Dear colleague,

Here is a worked problem on how your ramp rate enters the exponents of Barkhausen pulses. It treats one domain wall in one grain of a model PZT ceramic. The material parameters are assumed round values, so the results belong to the model and not to real PZT.

## The problem

A ceramic plate of thickness $d$ lies between two electrodes, and the applied field rises as $E=rt$ with $r>0$. A cubic grain of edge $L$ contains a flat wall of area $A=L^2$, parallel to the field, between domains of polarisation $\pm P_s$ along the field. The wall's displacement $x$ from the grain centre counts as positive when the favoured domain grows. Our mean-field premise is that $x$ is the single degree of freedom. The wall has no inertia, feels no thermal noise and stays inside the grain. Four pressures act on it:

- The applied field exerts $2P_sE$.
- Friction exerts $-\eta v$, where $v=dx/dt$.
- The mean polarisation $2P_sx/L$ of the grain creates a depolarising field $-2NP_sx/(\varepsilon_0\varepsilon_rL)$, where the effective factor $N$ includes screening. Its pressure is $-kx$, with $k=4NP_s^2/(\varepsilon_0\varepsilon_rL)$.
- The pinning pressure $W(x)$ is Brownian on all length scales: its increments are independent and Gaussian, with zero mean and variance $2D|x-x'|$.

| Quantity | Value | Status |
|---|---|---|
| Plate thickness $d$ | 100 µm | given |
| Grain edge $L$ | 10 µm | assumed |
| Polarisation $P_s$ | 0.3 C/m² | assumed |
| Background permittivity $\varepsilon_r$ | 500 | assumed |
| Depolarising factor $N$ | 0.02 | assumed |
| Friction coefficient $\eta$ | 10⁹ Pa s/m | assumed |
| Pinning strength $D$ | 10¹⁵ Pa²/m | assumed |

A pulse begins when the wall, after a stop, reaches the speed $u_0v_0$, where $v_0=D/(k\eta)$ and the counting threshold is $u_0$ = 0.001. It ends at the next stop. Its duration is $T$, and its size $S$ is the distance travelled. We take the charge at your electrodes to be the change of dipole moment divided by the thickness, $Q=2P_sAS/d$.

**(a)** Find the ramp rate $r_c$ at which the wall ceases to stop.

**(b)** Derive the distributions of $T$ and $S$ for $r<r_c$, with their exponents and cutoffs.

**(c)** Evaluate these for $r$ = 1, 5 and 10 kV/(cm s), and find the fraction of pulses longer than $T_*$ = 1 ms. What happens at 20 kV/(cm s)?

## The solution

### (a) The velocity equation and the critical rate

The pressures balance when

$$\eta v=2P_srt-kx+W(x).$$

A wall moving forward covers fresh ground $v\,dt$ in a time $dt$, so $W$ changes by an independent increment of variance $2Dv\,dt$. With a standard Wiener process $B_t$, in the Itô convention,

$$\eta\,dv=(2P_sr-kv)\,dt+\sqrt{2Dv}\,dB_t .$$

At $v=0$ the noise vanishes and the drift is positive, so a wall that starts with $v\ge0$ does not reverse. I introduce the scales

$$t_0=\frac{\eta}{k},\qquad v_0=\frac{D}{k\eta},\qquad x_0=v_0t_0=\frac{D}{k^2}.$$

For $u=v/v_0$ and $s=t/t_0$ the equation becomes

$$du=(c-u)\,ds+\sqrt{2u}\,dB_s,\qquad c=\frac{2P_s\eta r}{D}. \tag{1}$$

Start the wall at a speed $u$ between $\delta$ and $b$. The probability $H(u)$ that it slows to $\delta$ before it reaches $b$ obeys the stationary backward Kolmogorov equation $uH''+(c-u)H'=0$, with $H(\delta)=1$ and $H(b)=0$. Hence $H'\propto u^{-c}e^u$ and

$$H(u)=\frac{\int_u^b y^{-c}e^y\,dy}{\int_\delta^b y^{-c}e^y\,dy}.$$

As $\delta\to0$, the denominator stays finite for $c<1$ and diverges for $c\ge1$. The wall therefore stops for $c<1$ and does not stop for $c\ge1$. This gives

$$r_c=\frac{D}{2P_s\eta},\qquad c=\frac{r}{r_c}.$$

With the data, $r_c$ = (10¹⁵ Pa²/m)/(2 × 0.3 C/m² × 10⁹ Pa s/m) = 1.67 × 10⁶ V/(m s), where I used 1 Pa = 1 C V/m³. That is 16.7 kV/(cm s).

### (b) Durations

From here on $0<c<1$. Let $\Phi(u,\theta)$ be the probability that a wall starting at speed $u$ has not stopped after the time $\theta=T/t_0$. The backward equation of (1) is

$$\partial_\theta\Phi=u\,\partial_u^2\Phi+(c-u)\,\partial_u\Phi,$$

with $\Phi(0,\theta)=0$ and $\Phi(u,0)=1$. Substituting $\Phi=f(z)$ with $z=u/(e^\theta-1)$ reduces it to $zf''+(c+z)f'=0$, so $f'\propto z^{-c}e^{-z}$. The conditions $f(0)=0$ and $f(\infty)=1$ then give

$$\Phi=\frac{\gamma(1-c,z)}{\Gamma(1-c)}, \tag{2}$$

where $\gamma(a,z)=\int_0^z y^{a-1}e^{-y}\,dy$. The density of durations is $-\partial_\theta\Phi$ at $u=u_0$:

$$p_T(\theta)=\frac{u_0^{1-c}}{\Gamma(1-c)}\,\frac{e^\theta}{(e^\theta-1)^{2-c}}\,\exp\!\left(-\frac{u_0}{e^\theta-1}\right).$$

For $u_0\ll\theta\ll1$ we have $e^\theta-1\to\theta$, and the last factor tends to one. For $\theta\gg1$ the density falls as $e^{-(1-c)\theta}=e^{-T/T_c}$. The power law and its cutoff are thus

$$p_T\propto T^{-a_T},\qquad a_T=2-c,\qquad T_c=\frac{t_0}{1-c}. \tag{3}$$

### (b, continued) Sizes

Now use the distance $\sigma=S/x_0$ as the clock. Since $d\sigma=u\,ds$, the backward operator is divided by $u$. The probability $\Psi(u,\sigma)$ of travelling farther than $\sigma$ without a stop obeys

$$\partial_\sigma\Psi=\partial_u^2\Psi+\left(\frac cu-1\right)\partial_u\Psi, \tag{4}$$

with $\Psi(0,\sigma)=0$ and $\Psi(u,0)=1$. Under the rescaling $u\to\ell u$, $\sigma\to\ell^2\sigma$, the depolarising term $-\partial_u\Psi$ gains a factor $\ell$ relative to the others. It therefore drops out in the limit $\sigma\to0$ at fixed $w=u^2/(4\sigma)$. In that limit $\Psi=g(w)$ satisfies

$$wg''+\left(\frac{1+c}{2}+w\right)g'=0,$$

so $g'\propto w^{-(1+c)/2}e^{-w}$ and $\Psi=\gamma\big(\tfrac{1-c}{2},w\big)/\Gamma\big(\tfrac{1-c}{2}\big)$. The density $-\partial_\sigma\Psi$ at $u=u_0$ is

$$p_S(\sigma)=\frac{(u_0/2)^{1-c}}{\Gamma\big(\tfrac{1-c}{2}\big)}\,\sigma^{-(3-c)/2}\exp\!\left(-\frac{u_0^2}{4\sigma}\right),$$

which is a power law for $u_0^2\ll\sigma\ll1$.

For the cutoff I return to the full equation (4) and try the mode $u^{1-c}e^{\beta u-\lambda\sigma}$, which vanishes at $u=0$. The terms in $u^{-2}$ cancel. Those in $u^{-1}$ require $\beta=(1-c)/(2-c)$, and the constant terms give $\lambda=\beta(1-\beta)=(1-c)/(2-c)^2$.

The operator in (4) is of Sturm–Liouville form with weight $u^ce^{-u}$. Our mode is square-integrable with this weight because $2\beta<1$, and it has no node, so it is the slowest one. Large sizes therefore fall off as $e^{-\lambda\sigma}=e^{-S/S_c}$. The power law and its cutoff are

$$p_S\propto S^{-a_S},\qquad a_S=\frac{3-c}{2},\qquad S_c=\frac{(2-c)^2}{1-c}\,x_0. \tag{5}$$

Your charge $Q$ is proportional to $S$, so it has the same exponent and the cutoff $Q_c=2P_sAS_c/d$.

### (c) The numbers

The stiffness is $k$ = 4 × 0.02 × (0.3 C/m²)²/(8.85 × 10⁻¹² C/(V m) × 500 × 10 µm) = 1.63 × 10¹¹ Pa/m. The scales follow:

- $t_0$ = (10⁹ Pa s/m)/(1.63 × 10¹¹ Pa/m) = 6.15 ms.
- $x_0$ = (10¹⁵ Pa²/m)/(1.63 × 10¹¹ Pa/m)² = 37.8 nm.
- $v_0=x_0/t_0$ = 6.15 µm/s.
- $Q_0=2P_sAx_0/d$ = 2 × 0.3 C/m² × 100 µm² × 37.8 nm/(100 µm) = 22.7 fC.

The power laws hold for $u_0t_0\ll T\ll t_0$ and $u_0^2Q_0\ll Q\ll Q_0$. Equations (3) and (5) give the exponents and cutoffs. Equation (2), with $z=u_0/(e^{T_*/t_0}-1)$ = 0.00566, gives the fraction of long pulses.

| $r$ in kV/(cm s) | 1 | 5 | 10 |
|---|---|---|---|
| $c$ | 0.06 | 0.30 | 0.60 |
| $a_S$ | 1.47 | 1.35 | 1.20 |
| $a_T$ | 1.94 | 1.70 | 1.40 |
| $T_c$ in ms | 6.54 | 8.78 | 15.4 |
| $S_c$ in nm | 151 | 156 | 185 |
| $Q_c$ in fC | 90.8 | 93.7 | 111 |
| Pulses with $T>T_*$, in % | 0.789 | 2.94 | 14.2 |

Each $S_c$ is below $L/20$, consistent with a wall that stays inside its grain during a pulse. At 20 kV/(cm s) we find $c$ = 1.20, which exceeds one: the wall moves without stopping, and there are no separate pulses to count.

The full duration density $p_T$ is compared in the figure for $r$ = 1, 5 and 10 kV/(cm s) at the fixed threshold $u_0$ = 0.001, with the pure power law (3) drawn for the middle rate. Between $u_0t_0$ = 6.15 µs and $t_0$ = 6.15 ms the curves are nearly straight on logarithmic axes, and they flatten as the rate rises. The counting threshold suppresses shorter pulses, while longer ones fall off exponentially, with a cutoff $T_c$ that grows from 6.54 to 15.4 ms across these rates.

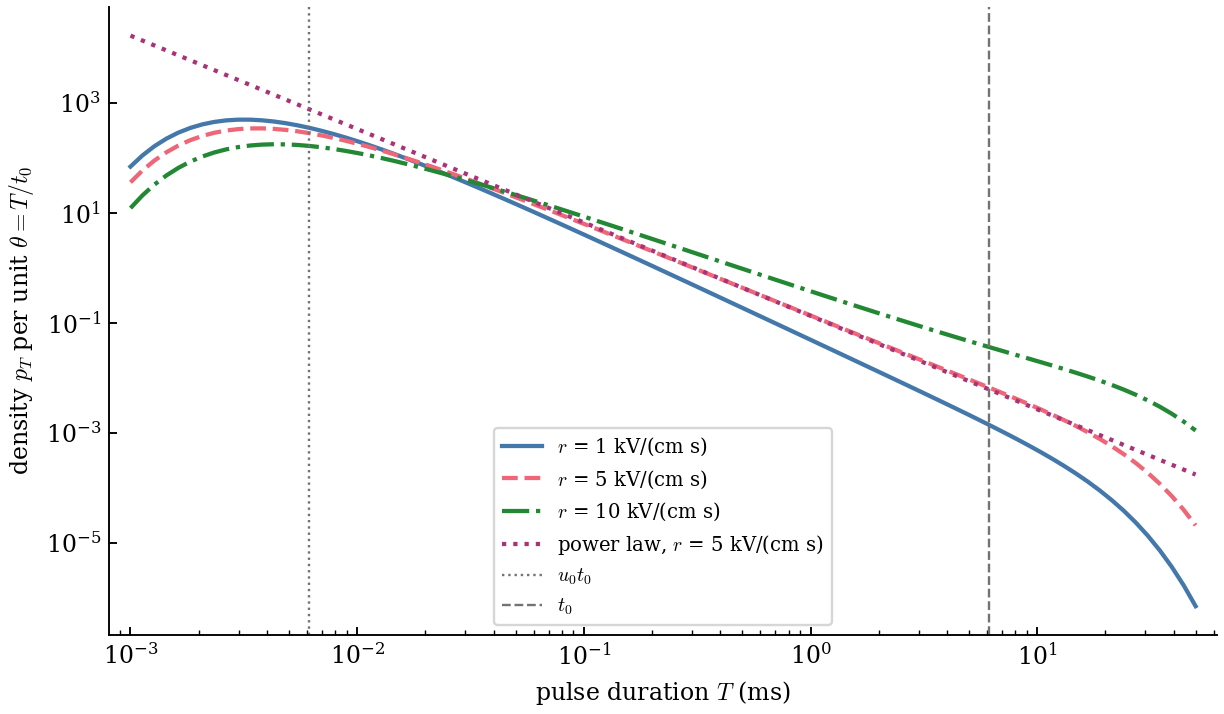

Within this model, then, raising your ramp rate flattens both distributions. The exponents fall linearly from $a_S=3/2$ and $a_T=2$ as $r\to0$ to the common value 1 as $r\to r_c$, and they obey $a_T=2a_S-1$ along the way. Since $k$ cancels from $c$, the depolarising stiffness moves the cutoffs and leaves the exponents unchanged. A plot of $a_T$ against $r$ has the slope $-1/r_c=-2P_s\eta/D$, from which you obtain the ratio of friction to pinning strength once you know $P_s$.